The elastic coefficient isn't the one to refine first. Panel (a) counts events, and your ranking treats every event as equally costly. At fixed absorbed power, what matters for elastic collisions is the energy they drain, so compare the red diamond's position in (a) with its position in (b).

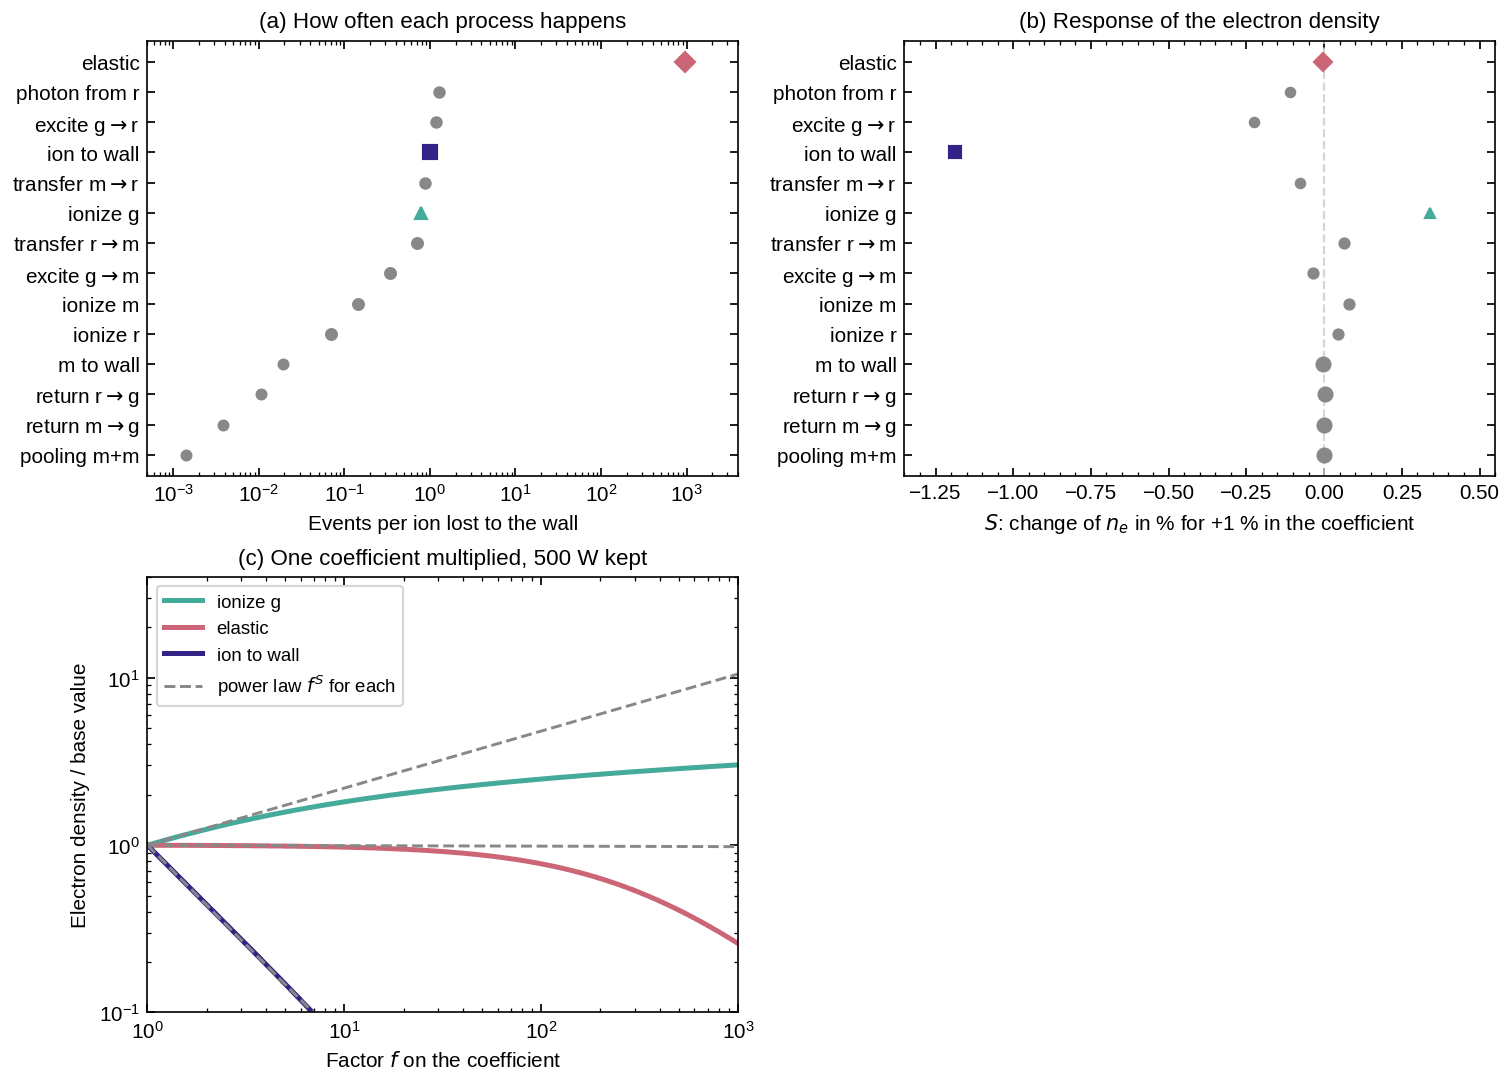

This is a global model of a 10 mTorr, 500 W inductive source, with a made-up atomic gas of mass 40 u. At its electron temperature of 2.7 eV, an elastic collision takes only about $1.5\times10^{-4}$ eV from an electron on average. Multiply by the count in (a), just under a thousand per lost ion, and you get about 0.14 eV. The source spends about 52 eV in total per lost ion, so elastic loss is roughly 0.3 % of the budget.

That also tells you how far "negligible" reaches. To halve the density by elastic loss alone, you would need to add about another 52 eV per ion, which means a factor of roughly

$$f \approx \frac{52}{0.14} \approx 370.$$

Check where the red curve in (c) passes 0.5: it is close to that. Up to $f\approx10$ the loss of density is only a few per cent. By $f\approx100$ it is above 20 %, while the nearly flat dashed line still predicts almost nothing. $S$ is a local slope, and the elastic share of the budget grows with $f$.

Now find where the dark blue line leaves the bottom of (c). That modest factor on the ion wall loss costs you a full decade of density; the same factor on the elastic coefficient barely moves the red curve.

For coefficient errors of some 20 %, then:

- **Ion wall loss:** dominant; multiply the blue square's $S$ by 20 for a first estimate in per cent.
- **Direct ionization (teal):** clearly second, at 6–7 %.
- **Elastic:** about 0.06 %, so leave it alone.